# Choosing the liquid depth for a wanted wrinkle wavelength

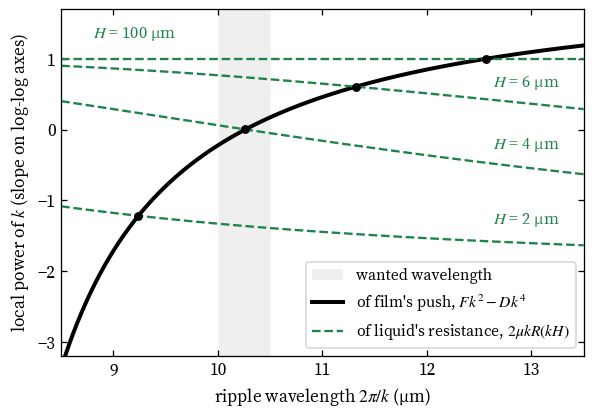

**Examiner:** A uniform elastic film, 0.2 µm thick and compressed by 0.25%, lies on a viscous liquid of depth $H$ over a rigid floor. The curves come from linear theory for slow flow, with the film's ends held and gravity neglected. You want the fastest-growing ripple in the grey band. Which depth do you order?

**Student:** Any depth. The film pushes hardest where the black curve crosses zero, and that lies in the band.

**Examiner:** Stay at that wavelength and look up to the 100 µm line. How does the growth rate vary with wavenumber $k$ there?

**Student:** The rate is push divided by resistance, so the powers subtract: $0-1=-1$. The rate falls as $k$ rises, so a longer ripple grows faster. I chose the strongest push, not the fastest growth. The fastest ripple sits where the two powers are equal, at the black dots. I order the depth whose dot lies in the band.

**Examiner:** What is special about the resistance at that dot?

**Student:** Its power is also almost zero, and the green curve falls towards longer wavelengths. So the resistance is near a minimum: shorter ripples shear the liquid more steeply, while longer ones must squeeze it sideways over a greater distance. At this depth, the strongest push and the weakest resistance nearly coincide.

**Examiner:** How accurately must the depth be held?

**Student:** From the 2 µm dot to the 6 µm dot, the wavelength grows by about 2.1 µm. That is $2.1/4\approx0.5$ µm per micrometre of depth. My dot is near the middle of a band 0.5 µm wide, so I would specify ±0.4 µm, which shifts the wavelength by about ±0.2 µm.

**Examiner:** The supplier offers a liquid with twice the viscosity.

**Student:** I can accept it. Doubling the resistance at every $k$ leaves its power unchanged, so the dots stay put. The wrinkles just take twice as long to grow.